# Why should the far-infrared lines of bond-centred oxygen scale as $m^{-2/3}$?

**Question**

I am working through a model of interstitial oxygen in silicon. The atom sits midway between two silicon neighbours on a $\langle 111\rangle$ bond and moves in the plane normal to that bond, in a purely quartic potential $\lambda r^4$. The claim is that every level spacing is proportional to $(\hbar^4\lambda/m^2)^{1/3}$, so that replacing $^{16}$O by $^{18}$O shifts the far-infrared lines as $m^{-2/3}$. I expected $m^{-1/2}$, from $\omega=\sqrt{k/m}$.

How does one get this exponent without solving the Schrödinger equation? And which mass is $m$, if the two silicon atoms take part in the motion? I would like two separate arguments, with the assumptions of each.

**Answer**

The power $-2/3$ holds for the effective mass $\mu$ of the oxygen moving relative to its neighbours. With respect to the oxygen mass $m$ itself, the logarithmic slope is $-\tfrac23\,\mu/m$. I will first define $\mu$, then derive the scaling by a change of variables and, separately, from the virial and Hellmann–Feynman theorems.

## The model and its effective mass

Let $\mathbf u$ be the displacement of the oxygen normal to the bond, and $\mathbf U$ the common transverse displacement of its two silicon neighbours, each of mass $M$. The premises are these:

1. The nuclei move nonrelativistically on one Born–Oppenheimer surface, so the potential is the same for all isotopes.
2. The potential is $V=\lambda r^4$ with $\lambda>0$, where $\mathbf r=\mathbf u-\mathbf U$ ranges over the whole plane. The model contains no other force and no other coordinate.
3. The neighbours recoil as one body of mass $M_b=2M/f$, with $0<f\le1$ independent of isotope. The value $f=1$ describes two free silicon atoms, a smaller $f$ describes neighbours that carry extra inertia with them, and the limit $f\to0$ holds them fixed.

With the centre of mass $\mathbf X=(m\mathbf u+M_b\mathbf U)/(m+M_b)$, the two displacements are

$$\mathbf u=\mathbf X+\frac{M_b}{m+M_b}\,\mathbf r,\qquad \mathbf U=\mathbf X-\frac{m}{m+M_b}\,\mathbf r .$$

The cross terms cancel in the kinetic energy, leaving

$$\tfrac12 m\dot{\mathbf u}^2+\tfrac12M_b\dot{\mathbf U}^2=\tfrac12(m+M_b)\dot{\mathbf X}^2+\tfrac12\mu\dot{\mathbf r}^2,$$

$$\frac1\mu=\frac1m+\frac{f}{2M}. \tag{1}$$

At $\mathbf X=0$ the neighbours move against the oxygen, with $\mathbf U=-(fm/2M)\,\mathbf u$. This is their partial motion. The potential does not contain $\mathbf X$, so that coordinate separates, and the internal Hamiltonian is

$$H=T+V=-\frac{\hbar^2}{2\mu}\nabla^2+\lambda r^4 . \tag{2}$$

Because $V$ grows without bound, the spectrum is discrete. Circular symmetry lets us write $\psi=R(r)e^{il\varphi}$ with integer $l$. At a given energy the radial equation has one solution regular at the origin, up to a factor, so the levels of a given $l$ are nondegenerate. Label them $E_{nl}$ with $n=0,1,\dots$ in ascending order, and measure energy from the bottom of the well.

A spectral line has energy $\Delta=E_{n'l'}-E_{nl}$ and wavenumber $\tilde\nu=\Delta/hc$. Taking the dipole moment proportional to $\mathbf r$, the angular integral gives the selection rule $l'=l\pm1$.

## Derivation 1: remove the parameters by rescaling

Put $\mathbf r=a\boldsymbol\rho$, with a length $a$ still to be chosen. Then $\nabla^2=a^{-2}\nabla_\rho^2$ and $r^4=a^4\rho^4$, so

$$H=-\frac{\hbar^2}{2\mu a^2}\nabla_\rho^2+\lambda a^4\rho^4 .$$

Two energies appear, $\hbar^2/\mu a^2$ and $\lambda a^4$. Choose $a$ to make them equal, and call their common value $E_*$:

$$a=\left(\frac{\hbar^2}{\mu\lambda}\right)^{1/6},\qquad E_*=\lambda a^4=\left(\frac{\hbar^4\lambda}{\mu^2}\right)^{1/3}. \tag{3}$$

The Hamiltonian becomes

$$H=E_*\,\mathcal H,\qquad \mathcal H=-\tfrac12\nabla_\rho^2+\rho^4 . \tag{4}$$

The operator $\mathcal H$ contains no parameter. Its boundary conditions contain none either: the plane maps onto itself, and a square-integrable function stays square-integrable. Its eigenvalues $\varepsilon_{nl}$ are therefore pure numbers.

If $\phi_{nl}(\boldsymbol\rho)$ is a normalised eigenfunction of $\mathcal H$, then $\psi_{nl}(\mathbf r)=a^{-1}\phi_{nl}(\mathbf r/a)$ is a normalised eigenfunction of $H$. The map is invertible, so it accounts for the whole spectrum. Hence

$$E_{nl}=\varepsilon_{nl}\left(\frac{\hbar^4\lambda}{\mu^2}\right)^{1/3},\qquad \Delta=(\varepsilon_{n'l'}-\varepsilon_{nl})\left(\frac{\hbar^4\lambda}{\mu^2}\right)^{1/3}. \tag{5}$$

Every spacing carries the same factor $\mu^{-2/3}$.

This also shows what happens to your $\sqrt{k/m}$. Equation (3) can be rewritten as $E_*=\hbar\sqrt{k_{\rm eff}/\mu}$ with $k_{\rm eff}=\lambda a^2$. A heavier particle has a narrower wavefunction, $a\propto\mu^{-1/6}$, and so samples a softer part of the well, $k_{\rm eff}\propto\mu^{-1/3}$. Inertia supplies $\mu^{-1/2}$, the softening supplies $\mu^{-1/6}$, and their product is $\mu^{-2/3}$.

## Derivation 2: a differential equation for each level

This route keeps the original coordinates and uses nothing from equations (3) to (5). Let $\psi$ be a normalised eigenstate of (2) with energy $E$.

**Step 1: divide the energy between $T$ and $V$.** Define $D=x\,\partial_x+y\,\partial_y$. The product rule gives $[\partial_x^2,\,x\partial_x]=2\partial_x^2$, and likewise for $y$, so $\tfrac12[T,D]=T$. For the potential, $\tfrac14[V,D]=-\tfrac14\mathbf r\cdot\nabla V=-V$. Together,

$$\tfrac14[H,D]=\frac{T}{2}-V .$$

Since $H$ is Hermitian and $H\psi=E\psi$,

$$\langle\psi|[H,D]|\psi\rangle=E\langle\psi|D\psi\rangle-E\langle\psi|D\psi\rangle=0 .$$

This is the virial theorem, here $\langle T\rangle=2\langle V\rangle$. Combining it with $\langle T\rangle+\langle V\rangle=E$ gives, in every eigenstate,

$$\langle T\rangle=\tfrac23E,\qquad \langle V\rangle=\tfrac13E . \tag{6}$$

**Step 2: find how a level responds to a parameter.** Differentiate $H\psi=E\psi$ with respect to a parameter $q$ and take the inner product with $\psi$:

$$\langle\psi|\partial_qH|\psi\rangle+\langle\psi|(H-E)|\partial_q\psi\rangle=\partial_qE .$$

The second term vanishes when $H-E$ acts to the left. What remains is the Hellmann–Feynman theorem, $\partial_qE=\langle\partial_qH\rangle$.

Treat $\mu$, $\lambda$ and $\hbar$ as three independent parameters of (2). Then $\mu\,\partial_\mu H=-T$, $\lambda\,\partial_\lambda H=V$ and $\tfrac12\hbar\,\partial_\hbar H=T$. With (6),

$$\mu\frac{\partial E}{\partial\mu}=-\frac23E,\qquad \lambda\frac{\partial E}{\partial\lambda}=\frac13E,\qquad \hbar\frac{\partial E}{\partial\hbar}=\frac43E . \tag{7}$$

**Step 3: integrate.** Both $\langle T\rangle$ and $\langle V\rangle$ are positive, so $E>0$ and we may divide by it:

$$d\ln E=\tfrac43\,d\ln\hbar+\tfrac13\,d\ln\lambda-\tfrac23\,d\ln\mu .$$

Levels of the same $l$ are nondegenerate and cannot cross, so the labels $n,l$ stay attached to one level along any path through positive parameter values. Integration gives

$$E_{nl}=C_{nl}\,\hbar^{4/3}\lambda^{1/3}\mu^{-2/3}, \tag{8}$$

where $C_{nl}$ is independent of all three parameters. Subtracting two levels gives $\Delta\propto(\hbar^4\lambda/\mu^2)^{1/3}$ again. Setting $\hbar=\mu=\lambda=1$ in (2) identifies $C_{nl}$ with $\varepsilon_{nl}$.

In this route the magnitude of the mass exponent is the kinetic share of the energy, $\langle T\rangle/E$. For a harmonic well, $\tfrac12\mathbf r\cdot\nabla V=V$ makes that share one half. For the quartic well it is two thirds.

## What this means for isotope shifts

Insert (1) into (5). For every line, with the silicon mass unchanged,

$$\frac{\tilde\nu_{18}}{\tilde\nu_{16}}=\left(\frac{\mu_{16}}{\mu_{18}}\right)^{2/3}=\left(\frac{1/m_{18}+f/2M}{1/m_{16}+f/2M}\right)^{2/3}. \tag{9}$$

Both $\lambda$ and the numbers $\varepsilon_{nl}$ have cancelled. Differentiating (1) at fixed $f$ gives the slopes with respect to the two atomic masses:

$$\beta_{\rm O}=-\frac{\partial\ln\Delta}{\partial\ln m}=\frac23\,\frac{\mu}{m},\qquad \beta_{\rm Si}=-\frac{\partial\ln\Delta}{\partial\ln M}=\frac23\,\frac{f\mu}{2M}. \tag{10}$$

By (1) they add to $2/3$ for any $f$. Recoil thus transfers part of the exponent from the oxygen to the silicon. In a harmonic well, where $\Delta\propto\mu^{-1/2}$, the two slopes add to $1/2$.

Take the masses 15.995 amu and 17.999 amu for the oxygen isotopes and 27.977 amu for $^{28}$Si. The table compares the two limits with an assumed partial recoil, $f$ = 0.5. The ratios are $\tilde\nu_{18}/\tilde\nu_{16}$, and $\beta_{\rm O}$ is the quartic slope at $^{16}$O.

| $f$ | $\mu_{16}$ (amu) | $\mu_{18}$ (amu) | Quartic ratio | Harmonic ratio | $\beta_{\rm O}$ |
|---|---|---|---|---|---|
| 0 | 15.995 | 17.999 | 0.9243 | 0.9427 | 2/3 |
| 0.5 | 13.995 | 15.505 | 0.9340 | 0.9500 | 0.583 |
| 1 | 12.439 | 13.618 | 0.9414 | 0.9557 | 0.518 |

The quartic ratio with free neighbours differs from the harmonic ratio with fixed neighbours by 0.0013. An oxygen slope near $1/2$ is therefore compatible with a purely quartic well. The sum $\beta_{\rm O}+\beta_{\rm Si}$ distinguishes the two wells without knowledge of $f$.

## Line positions in the model

To obtain $\varepsilon_{nl}$, expand in two-dimensional oscillator states of fixed $l$, with radial index $k=0,1,\dots$ and Gaussian factor $e^{-w\rho^2/2}$. Define $d_k=2k+|l|+1$ and $t_k=\sqrt{(k+1)(k+|l|+1)}$. The matrix of $\rho^2$ is tridiagonal, with diagonal $d_k/w$ and off-diagonal $-t_k/w$. That of $-\nabla_\rho^2$ has diagonal $wd_k$ and off-diagonal $wt_k$. The matrix of $\rho^4$ is the square of the first.

Diagonalising with 20 states and $w$ = 4 gives $\varepsilon_{00}$ = 1.4771, $\varepsilon_{01}$ = 3.3982, $\varepsilon_{02}$ = 5.6243 and $\varepsilon_{10}$ = 6.0034.

Now assume $\lambda$ = 0.1 eV/Å⁴ and keep $f$ = 0.5. For $^{16}$O, equation (3) gives $a$ = 0.379 Å and $E_*$ = 2.07 meV. The resulting lines belong to this model and its assumed parameters:

| $(n,l)\to(n',l')$ | $\tilde\nu_{16}$ (cm⁻¹) | $\tilde\nu_{18}$ (cm⁻¹) |
|---|---|---|
| $(0,0)\to(0,\pm1)$ | 32.14 | 30.01 |
| $(0,\pm1)\to(0,\pm2)$ | 37.24 | 34.78 |
| $(0,\pm1)\to(1,0)$ | 43.58 | 40.70 |

As a check, diagonalise the unscaled Hamiltonian (2) for both isotopes in one common basis of fixed width 0.2 Å. The first line then has the isotope ratio 0.933953, and equation (9) gives 0.933953.

## What each route assumes

**Both routes** rest on premises 1 to 3. Premise 1 lets $\lambda$ cancel between isotopes. Premises 2 and 3 reduce the motion to one coordinate $\mathbf r$ with a constant mass $\mu$. The recoil model enters through equation (1), so it affects (9) and (10) while leaving the power of $\mu$ in (5) unchanged.

**The rescaling route** assumes that the potential is homogeneous, $V(a\boldsymbol\rho)=a^4V(\boldsymbol\rho)$, and that the domain is unchanged by a dilation. It needs no differentiability in the parameters and no premise about degeneracy, because it maps the whole operator at once. It also yields the wavefunctions, so matrix elements of $\mathbf r$ scale as $a\propto\mu^{-1/6}$.

**The virial route** assumes a normalisable eigenstate that decays fast enough for the surface terms to vanish when $H$ is moved across the inner product. It assumes that the state and its energy are differentiable in the parameters, and it follows one level at a time. The shape of the well enters through the single relation $\tfrac14\mathbf r\cdot\nabla V=V$.

**The absence of a quadratic term** is needed by both. Add $\kappa r^2$ to the potential. In the first route, $\mathcal H$ gains a term $g\rho^2$ with

$$g=\frac{\kappa a^2}{E_*}=\kappa\left(\frac{\mu}{\hbar^2\lambda^2}\right)^{1/3},$$

so the eigenvalues $\varepsilon_{nl}(g)$ now depend on the mass. In the second route, the virial theorem becomes $\langle T\rangle=\kappa\langle r^2\rangle+2\lambda\langle r^4\rangle$. Eliminating $\langle r^4\rangle$ with $E=\langle T\rangle+\kappa\langle r^2\rangle+\lambda\langle r^4\rangle$ gives $\langle T\rangle=\tfrac23E-\tfrac13\kappa\langle r^2\rangle$. Since $\mu\,\partial_\mu E=-\langle T\rangle$ still holds,

$$-\frac{\partial\ln\Delta}{\partial\ln\mu}=\frac23-\frac{\kappa\left(\langle r^2\rangle_{n'l'}-\langle r^2\rangle_{nl}\right)}{3\Delta}, \tag{11}$$

where $\langle r^2\rangle=\partial E/\partial\kappa$ in each state.

For the first $^{16}$O line of the model, an assumed $\kappa$ = 0.01 eV/Å² makes this exponent 0.629, and the opposite sign of $\kappa$ makes it 0.722. For $\lambda=0$ and $\kappa>0$, each state has $\kappa\langle r^2\rangle=E/2$, and (11) returns your harmonic value $\tfrac23-\tfrac16=\tfrac12$. For $\kappa=0$ it gives $\tfrac23$ for every line.

The mass exponent $-\partial\ln\Delta/\partial\ln\mu$ of the first $^{16}$O line, from (11), is plotted against $\kappa$ at fixed $\lambda$ = 0.1 eV/Å⁴ and $f$ = 0.5. It passes through $\tfrac23$ at $\kappa=0$ and falls towards the harmonic value $\tfrac12$ as a positive quadratic term takes over. A negative $\kappa$, which raises a bump at the centre of the well, pushes it above $\tfrac23$.

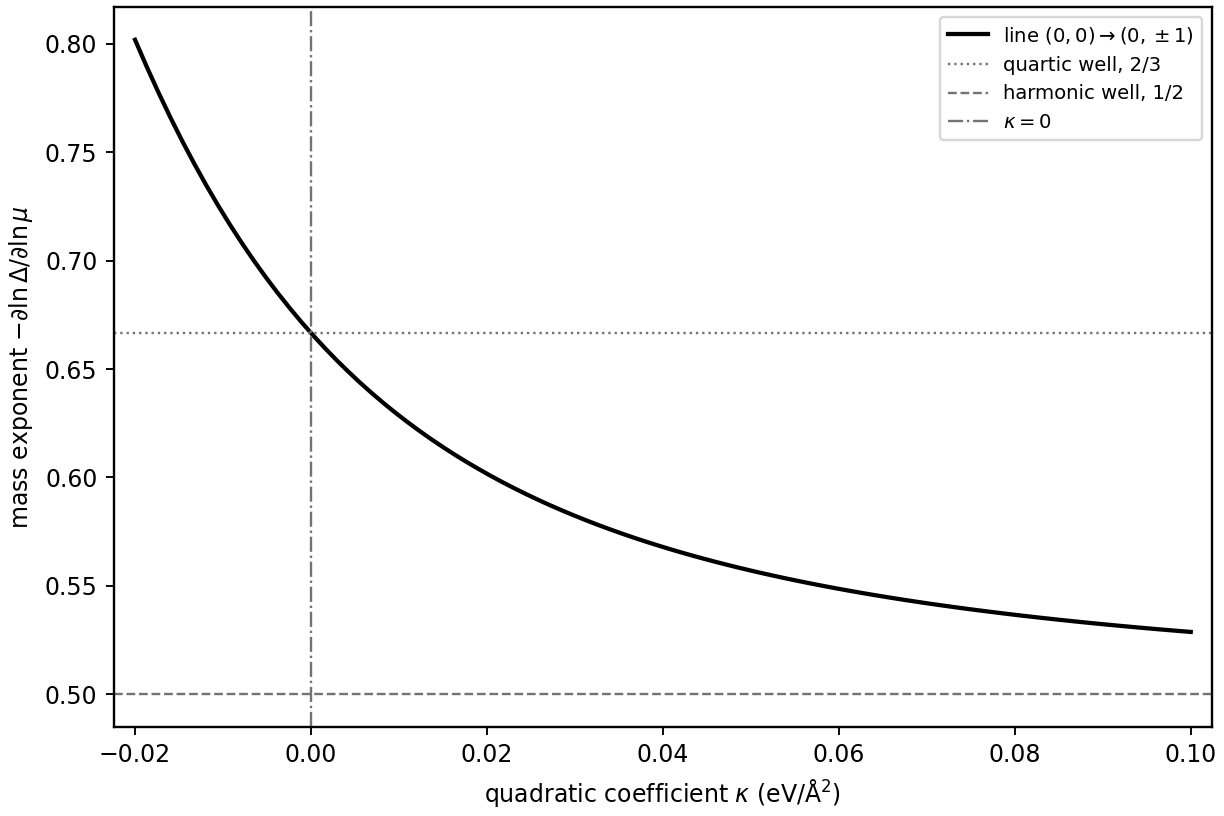

